TWO CONFORMERS, TWO EXITS: LIMITS AND SCALING OF THE WINSTEIN–HOLNESS RATE AND THE CURTIN–HAMMETT RATIO

1. Model and conventions

A molecule has two conformers. Conformer 1 turns into conformer 2 with rate constant a, and 2 turns back into 1 with rate constant b. Each is also lost irreversibly through its own exit, with rate constants k₁ and k₂. All four constants are positive and independent of time, and we choose the labels so that k₂ ≥ k₁. The populations obey

  dp₁/dt = −(a + k₁)p₁ + b p₂
  dp₂/dt = a p₁ − (b + k₂)p₂   (1)

or dp/dt = −Mp, where the matrix M has the rows (a + k₁, −b) and (−a, b + k₂). The starting populations are q₁ and q₂, with q₁ + q₂ = 1. The survival probability is S = p₁ + p₂, and the yield Yⱼ is the fraction that has left through exit j as t → ∞.

We take the rate constants from conventional transition-state theory. Its premises are that a bath at temperature T keeps each conformer internally thermalised, that motion along each reaction coordinate is classical, and that no trajectory recrosses a dividing surface. Give each conformer i and each transition state j a weight,

  Zᵢ = Qᵢ exp(−Eᵢ/kBT),  Wⱼ = Q‡ⱼ exp(−E‡ⱼ/kBT),

where kB is Boltzmann's constant. The energies are zero-point levels per molecule on one common scale. Each partition function Q is counted from its own zero-point level and includes symmetry numbers and equivalent copies of the structure; Q‡ⱼ leaves out the reaction coordinate. The free energy of a transition state is G‡ⱼ = −kBT ln Wⱼ. Index 0 marks the transition state between the conformers, and 1 and 2 mark the exits. With Planck's constant h and ν = kBT/h,

  a = νW₀/Z₁,  b = νW₀/Z₂,  k₁ = νW₁/Z₁,  k₂ = νW₂/Z₂.   (2)

Results written in rate constants rest on (1); results written in weights also need (2).

2. The limit of fast exchange

Without loss, (1) relaxes at the rate s = a + b to the fractions

  x₁ = b/s = Z₁/Z,  x₂ = a/s = Z₂/Z,  with Z = Z₁ + Z₂.

Adding the two lines of (1) cancels the exchange terms and leaves dS/dt = −k₁p₁ − k₂p₂. Let s grow without bound at fixed x₂, k₁ and k₂, so that pᵢ = xᵢS at every t > 0. Then S decays as one exponential with the Winstein–Holness rate constant

  k̄ = Σᵢ xᵢkᵢ = (kBT/h) Σⱼ Q‡ⱼ exp(−E‡ⱼ/kBT) / Σᵢ Qᵢ exp(−Eᵢ/kBT).   (3)

The second form follows from xᵢkᵢ = νWᵢ/Z: the weight of a conformer cancels between its population and its rate constant. The sum over j covers the exits and omits index 0. The share of the flux through exit j is

  yⱼ = xⱼkⱼ/k̄ = Wⱼ/(W₁ + W₂),  so  y₂/y₁ = exp[−(G‡₂ − G‡₁)/kBT].   (4)

This is the Curtin–Hammett ratio. The conformer free energies enter the total rate through Z and drop out of the branching. The same cancellation holds exit by exit for any number of conformers joined by fast exchange, so (3) and (4) extend to that case with longer sums.

3. Dimensional analysis

The four rate constants all have the dimension 1/time. Taking s as the unit of rate leaves three pure numbers,

  x₂,  ε = Δ/s,  κ = k₁/s,  with Δ = k₂ − k₁.

Any rate derived from M is s times a function of these three, and any yield is a function of these three and of the start. Factoring exp(−k₁t) out of both populations turns (1) into a system with no loss from conformer 1 and a loss Δ from conformer 2. The eigenvalues of M therefore have the form

  λ = k₁ + s f(ε, x₂),   (5)

in which f does not depend on κ. The frequency ν cancels from all three pure numbers; in particular, (2) gives

  ε = (x₁W₂ − x₂W₁)/W₀.   (6)

4. The slow eigenvalue at small and large ε

Subtracting k₁ from the diagonal of M leaves a matrix with trace s + Δ and determinant aΔ. Its characteristic equation, divided by s², is

  f² − (1 + ε)f + x₂ε = 0.   (7)

The discriminant equals (1 − ε)² + 4x₁ε and is positive, so the roots are real and distinct. From here on f and λ denote the smaller root and the slow eigenvalue, and λ₊ denotes the fast one:

  f = ½[1 + ε − √((1 + ε)² − 4x₂ε)] = 2x₂ε/[1 + ε + √((1 + ε)² − 4x₂ε)].   (8)

For ε > 0 the left side of (7) is negative at f = x₂ε, where it equals −x₁x₂ε², and at f = x₂, where it equals −x₁x₂. Both points thus lie between the roots, and both roots are positive. Since k̄ = k₁ + x₂Δ, we obtain the bounds

  k₁ < λ < min(k̄, k₁ + a).

Small ε. Write (7) as f = x₂ε − εf + f² and iterate from f = 0:

  f = x₂ε − x₁x₂ε² + x₁x₂(x₁ − x₂)ε³ + …   (9)

Restoring the units with (5) gives

  λ = k̄ − x₁x₂(k₁ − k₂)²/s + x₁x₂(x₁ − x₂)Δ³/s² + …   (10)

The small parameter is the difference of the loss constants over s. For k₁ = k₂ the slow eigenvalue equals k̄ at any exchange rate. The first correction lowers the rate by the fraction

  δ = x₁x₂Δ²/(s k̄) = ε²W₀/(W₁ + W₂),   (11)

and k̄ > x₂Δ implies δ ≤ x₁ε.

Large ε. Dividing (7) by ε² shows that f/ε obeys the same equation with 1/ε in place of ε. Hence f(ε) = ε f(1/ε), and (9) supplies the opposite limit as well: f = x₂ − x₁x₂/ε + x₁x₂(x₁ − x₂)/ε² + …, or

  λ = k₁ + a − ab/Δ + ab(b − a)/Δ² + …   (12)

The leading part, k₁ + a, is the total rate of departure from conformer 1. The first correction reduces a by the fraction b/Δ.

Crossover. The asymptotes f = x₂ε and f = x₂ meet at ε = 1, where (8) gives

  f = 1 − √x₁ = x₂/(1 + √x₁).

There the true f lies between one half of the common asymptotic value and that value itself. The square root in (8) has branch points where ε² + 2(x₁ − x₂)ε + 1 = 0. Because |x₁ − x₂| < 1, these points are complex conjugates, and their product is 1, so both lie on the circle |ε| = 1. The series (10) therefore converges for ε < 1 and the series (12) for ε > 1.

5. Small and large x₂

The equilibrium fraction sets the width of the crossover. When the more reactive conformer is rare, x₂ ≪ 1, we iterate (7) in the form f = (x₂ε + f²)/(1 + ε):

  f = x₂ε/(1 + ε) + x₂²ε²/(1 + ε)³ + …

The second term is at most x₂/4 times the first, so this expansion holds at every ε. Its leading term can be written

  1/(λ − k₁) ≈ 1/(x₂Δ) + 1/a.

The time for extra loss from an equilibrated population and the time to isomerise simply add. This crossover is broad: f/x₂ climbs from 1/10 to 9/10 as ε goes from 1/9 to 9.

When the more reactive conformer dominates, x₁ ≪ 1, we expand the root of (1 − ε)² + 4x₁ε instead:

  f = min(1, ε) − x₁ε/|1 − ε| + …,  for 4x₁ε ≪ (1 − ε)².

The slower of the two steps now sets λ − k₁, and the crossover is a corner. The corner is rounded over a range |1 − ε| of order 2√x₁, and at its centre f lies below 1 by √x₁.

6. The shape of the decay

Start from equilibrium, qᵢ = xᵢ. The survival probability is a sum of two exponentials with S = 1 and dS/dt = −k̄ at t = 0. These two conditions fix

  S(t) = (1 − C) exp(−λt) + C exp(−λ₊t),  C = (k̄ − λ)/(λ₊ − λ).

The initial decay rate is thus k̄ at every ε, and the late decay rate is λ. Inserting the two series, with λ₊ = s + k₁ + k₂ − λ, gives

  C = x₁x₂ε² + …  for ε ≪ 1,
  C = x₂ − 2x₁x₂/ε + …  for ε ≫ 1.

At small ε the departure from a single exponential is of second order. At large ε the amplitudes tend to x₁ and x₂, and each conformer decays separately. The fast term fades relative to the slow one in a time 1/(λ₊ − λ), which tends to 1/s in the first limit and to 1/Δ in the second.

7. Yields and their own small parameter

Let τᵢ be the integral of pᵢ over all time, so that Yᵢ = kᵢτᵢ. Integrating (1) gives Mτ = q. The determinant of M is D = s k̄ + k₁k₂, and inversion yields

  Y₁ = k₁(b + k₂q₁)/D,  Y₂ = k₂(a + k₁q₂)/D.   (13)

Dividing numerators and denominator by s k̄ turns each yield into a weighted mean of the Curtin–Hammett share and the starting population:

  Yⱼ = (yⱼ + ηqⱼ)/(1 + η),   (14)

  η = k₁k₂/(s k̄) = 1/(a/k₁ + b/k₂) = W₁W₂/[W₀(W₁ + W₂)].   (15)

Neither yⱼ nor η contains a conformer weight. For a fixed start, the yields are therefore independent of the conformer free energies at every exchange rate. The two limits of (14) are

  Yⱼ = yⱼ + η(qⱼ − yⱼ) + …  for η ≪ 1,
  Yⱼ = qⱼ + (yⱼ − qⱼ)/η + …  for η ≫ 1.

In the first the start is forgotten, and in the second each molecule leaves from the conformer in which it began. The crossover is at η = 1, where each yield lies halfway between yⱼ and qⱼ.

In terms of the three pure numbers, η = κ(κ + ε)/(κ + x₂ε). Expanding this expression at fixed ε and x₂ gives

  η = (κ/x₂)[1 − x₁κ/(x₂ε) + …]  for κ ≪ x₂ε,
  η = κ + x₁ε + …  for κ ≫ ε.

So η changes from k₁/a to k₁/s as κ grows, and it lies between these two values throughout.

A small η bounds the absolute error of the Curtin–Hammett shares. Their ratio needs a stronger condition, since (13) and (2) give

  Y₂/Y₁ = (W₂/W₁)(1 + q₂W₁/W₀)/(1 + q₁W₂/W₀).   (16)

The ratio (4) holds for every start when both W₁ and W₂ are small against W₀. For an equilibrium start the correction factor is then 1 − ε to first order, by (6). If W₁ ≪ W₂ and the start is in conformer 1, the ratio is already halved at W₀ = W₂, where η = y₁ is still small.

8. The four regimes

At fixed ε and x₂, η runs from zero to infinity with κ, so all four combinations of small and large occur.

• ε ≪ 1, η ≪ 1. The rate is k̄ and the yields are close to yⱼ.

• ε ≪ 1, η ≫ 1. By (15), k₁ ≫ a and k₂ ≫ b, while Δ ≪ s, so the two loss constants are nearly equal. The rate is still k̄, but the yields are close to qⱼ.

• ε ≫ 1, η ≪ 1. Here b/k₂ < 1/ε is small, so (15) requires a ≫ k₁. Equation (12) gives λ ≈ a: isomerisation limits the rate, although the yields stay close to yⱼ in absolute terms.

• ε ≫ 1, η ≫ 1. Now a ≪ k₁, so λ ≈ k₁ and the yields are close to qⱼ.

9. Scaling with temperature

Assume from here on that the ratios of partition functions do not depend on T. Any ratio of two weights then has the form A exp(−U/kBT), where A is a ratio of partition functions and U an energy difference. For U > 0 it rises with T from 0 towards A, and it reaches a level ρ < A at

  T = U/[kB ln(A/ρ)].   (17)

Two weights thus cross, ρ = 1, if the structure of higher energy has the larger partition function. By (6), (11) and (15), each of ε, δ and η is smaller than W₂/W₀. If the exchange transition state lies below both exits, W₁/W₀ and W₂/W₀ vanish as T → 0, and cooling drives the system into the fast-exchange limit.

Define the activation energy as Eₐ = kBT² d(ln k̄)/dT. Differentiating (3) gives

  Eₐ = kBT + Σⱼ yⱼE‡ⱼ − Σᵢ xᵢEᵢ,   (18)

a flux average over the exits minus a population average over the conformers, plus kBT. Take E₁ < E₂ and E‡₂ < E‡₁. At low temperature, to first order in W₁/W₂ and Z₂/Z₁,

  Eₐ = kBT + E‡₂ − E₁ + (W₁/W₂)(E‡₁ − E‡₂) − (Z₂/Z₁)(E₂ − E₁).

The leading barrier runs from the lowest conformer to the lowest exit, even though that exit belongs to the other conformer.

For Q₁ = Q₂ the population is x₂ = 1/(1 + exp u), with u = (E₂ − E₁)/kBT. It behaves as exp(−u) − exp(−2u) for u ≫ 1 and as 1/2 − u/4 for u ≪ 1. The crossover, u = 1, lies at T = (E₂ − E₁)/kB.

10. Numbers for a model of HOCO → H + CO₂

Let conformer 1 be trans-HOCO and conformer 2 be cis-HOCO, joined by a torsional transition state. The model gives each conformer one exit to H + CO₂, so the yields tell through which transition state the products came. All energies and partition-function ratios below are assumed round values, and the results belong to this model and not to the real molecule.

  Structure | energy (eV) | Q/Q₁
  trans (reference) | 0 | 1
  cis | 0.08 | 1
  torsional transition state | 0.35 | 0.5
  exit from trans | 1.40 | 2
  exit from cis | 1.10 | 1

At 600 K, (2) gives a = 7.18 × 10⁹ s⁻¹, b = 3.37 × 10¹⁰ s⁻¹, k₁ = 43.5 s⁻¹ and k₂ = 3.38 × 10⁴ s⁻¹. The cis form holds the fraction x₂ = 0.175 of the population and carries the share y₂ = 0.994 of the flux. Lowering it to the energy of the trans form would multiply k̄ by 0.606 and leave y₂ unchanged.

Equations (3), (4), (6), (11) and (15) give the temperature dependence:

  T (K) | x₂ | y₁ | k̄ (s⁻¹) | ε | δ | η
  300 | 0.0433 | 1.82 × 10⁻⁵ | 1.98 × 10⁻⁶ | 4.81 × 10⁻¹³ | 4.60 × 10⁻¹³ | 9.18 × 10⁻¹⁸
  600 | 0.175 | 0.00601 | 5970 | 8.26 × 10⁻⁷ | 6.76 × 10⁻⁷ | 6.02 × 10⁻⁹
  1200 | 0.316 | 0.0990 | 4.56 × 10⁸ | 9.20 × 10⁻⁴ | 5.38 × 10⁻⁴ | 1.40 × 10⁻⁴

In every row ε and η are below 1/100, so the model is in the first regime of section 8. By (17), W₂/W₀ reaches the chosen level ρ = 0.01 at 1643 K, and ε, δ and η are all below ρ at lower temperatures. The branching ratio W₁/W₂ reaches the same level at 657 K. The population crossover lies at 928 K.

At 300 K, (18) gives Eₐ − kBT = 1.097 eV. This is closer to the height of the cis exit above the trans form, 1.10 eV, than to its height above the cis form, 1.02 eV.

11. Driving the model through both crossovers

Now treat E‡₀ as a free parameter at 600 K. Raising it divides a and b by a common factor and leaves xᵢ, k̄ and yⱼ unchanged, while ε and η grow as exp(E‡₀/kBT). Starting from the values above, ε reaches 1 after a rise of −kBT ln ε, at E‡₀ = 1.07 eV. Likewise η reaches 1 at E‡₀ = 1.33 eV. The window between them, in which isomerisation limits the rate, has the width kBT ln(ε/η) = 0.25 eV.

A steep fall across this window joins the two plateaus of the slow eigenvalue, k̄ = 5970 s⁻¹ and k₁ = 43.5 s⁻¹. The figure shows λ from (5) and (8) against E‡₀ at 600 K, with all other energies and the partition-function ratios fixed, together with the bounds of section 4. The upper bound min(k̄, k₁ + a) follows λ closely except around its corner at ε = 1, where λ is only 0.53 times the bound.

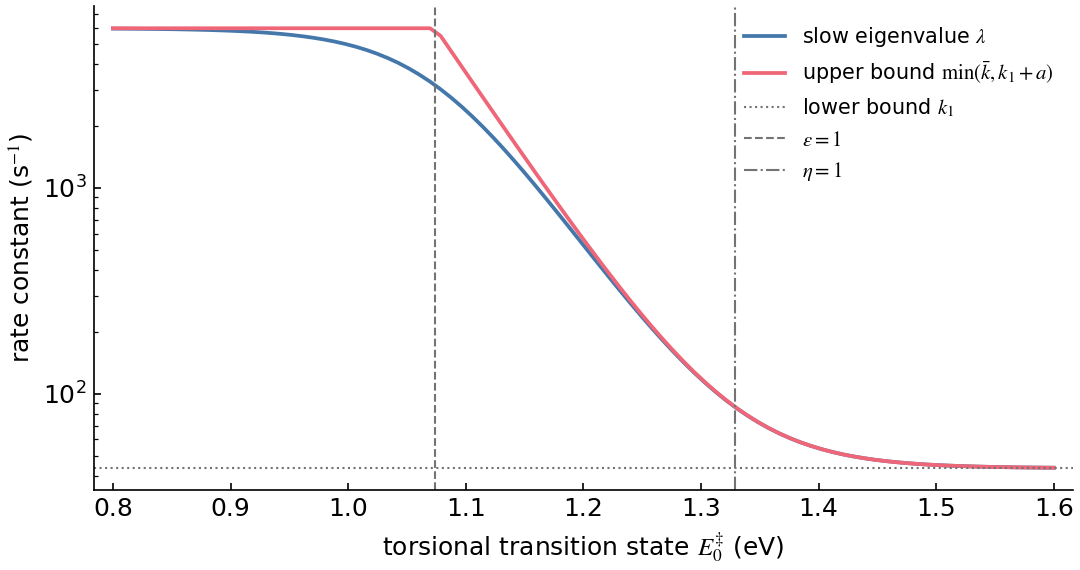

The next table uses further assumed values of E‡₀. It lists λ from (5) and (8), then the series cut after its first correction, which is (10) for ε < 1 and (12) for ε > 1. The yield Y₁ follows from (14) with an equilibrium start.

  E‡₀ (eV) | ε | η | λ (s⁻¹) | series (s⁻¹) | Y₁
  0.9 | 0.0344 | 2.51 × 10⁻⁴ | 5809 | 5805 | 0.00621
  1.1 | 1.65 | 0.0120 | 2385 | 1841 | 0.0157
  1.2 | 11.4 | 0.0831 | 528.4 | 526.3 | 0.0688
  1.3 | 78.8 | 0.575 | 118.0 | 118.0 | 0.305
  1.5 | 3770 | 27.5 | 45.08 | 45.08 | 0.796

In the second row η is still below 1/50, yet Y₁ is more than twice its Curtin–Hammett value y₁ = 0.00601, in line with the stronger condition from (16). The third row lies inside the window, and its λ is within 5 percent of a = 520 s⁻¹. In the last row both crossovers have been passed: λ is within 5 percent of k₁ = 43.5 s⁻¹, and Y₁ is within 5 percent of the starting trans fraction x₁ = 0.825.